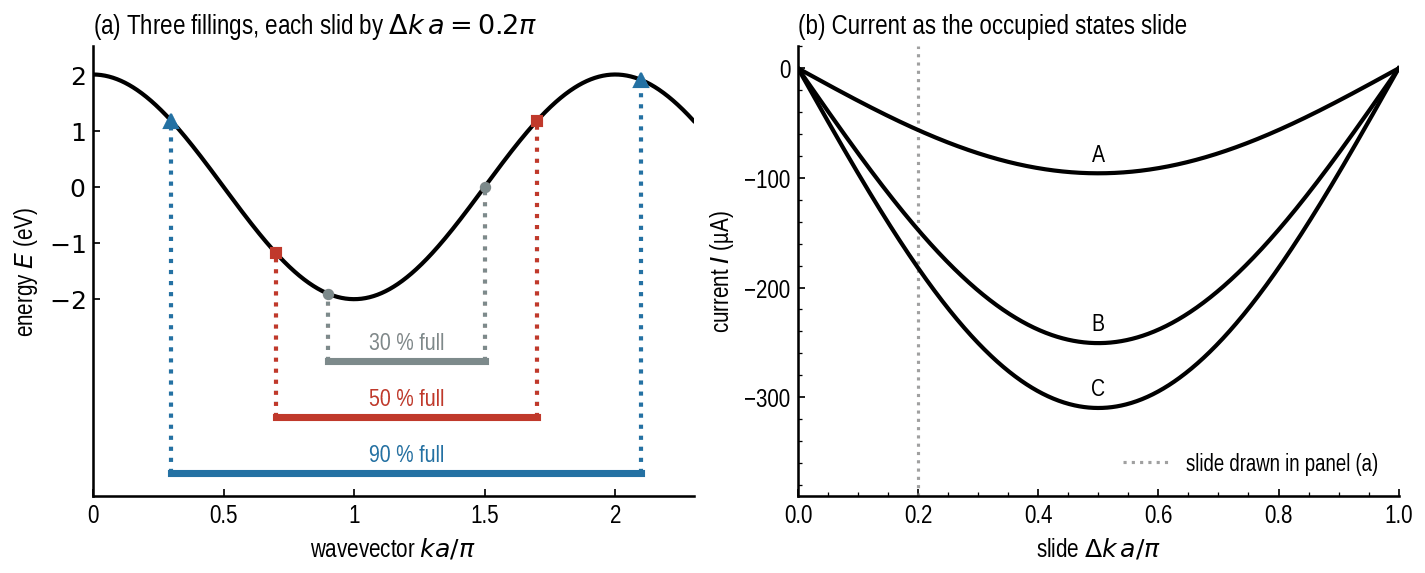

In 1988, two groups measured the conductance of a narrow constriction in a gallium arsenide structure and found that it rose in steps of $2e^2/h$, about 77.5 µA per volt. The step height did not depend on the details of the semiconductor's band. The figure shows why such a universal number can appear, using a model: independent electrons in a one-dimensional cosine band.

An electron's velocity is the slope of its band, $v=(1/\hbar)\,dE/dk$. Adding up velocities over an occupied interval of $k$ therefore leaves only the energies at its two ends:

$$I=-\frac{2e}{h}\,\left[E(k_R)-E(k_L)\right].$$

Here $-e$ is the electron's charge, $h=2\pi\hbar$, and $k_L$ and $k_R$ are the left and right ends of the interval; the factor 2 counts spin. Each electronvolt of difference between the ends gives 77.5 µA, whatever the band does in between.

Try it on the grey interval in panel (a). Its markers sit near $-1.9$ and $0$ eV, so the current is about $-1.9\times77.5\approx-147$ µA. Follow the dotted line in panel (b) down to that value, and you know which curve belongs to the 30 % filling. The red and blue pairs of markers identify the other two. The fullest band turns out to carry the least current: its ends are nearly a full period apart, so their energies differ by only about 0.7 eV.

Now take a filling that is not drawn: 70 %, with the same slide. The occupied interval is 1.4 wide on the axis of panel (a) and centred at 1.2, so it runs from 0.5 to 1.9. Read the black curve at those two places and compare their difference with that of the grey markers. No fourth curve is needed in panel (b). In this band, fillings $f$ and $1-f$ carry equal currents at equal slides, because the current is proportional to $\sin(\pi f)$.

Holes need no such symmetry. A full band of any shape has ends one period apart, at equal energies, and carries no current. An almost full band therefore carries minus the current its few missing electrons would have carried, which is why engineers can describe the valence band of a p-type semiconductor by its holes.

In the figure, the end energies differ because all the electrons have slid along $k$, as they would in an electric field without collisions. In an ordinary wire, scattering holds that slide to a tiny fraction of the range drawn. In a short constriction the difference is made in another way: electrons moving right come from one contact and those moving left from the other, so a voltage $V$ sets their filling levels $eV$ apart. The same counting then gives a current of size $(2e^2/h)V$ for each fully open channel. With 1 mV across three such channels, you should expect about 232 nA, without knowing the shape of the band.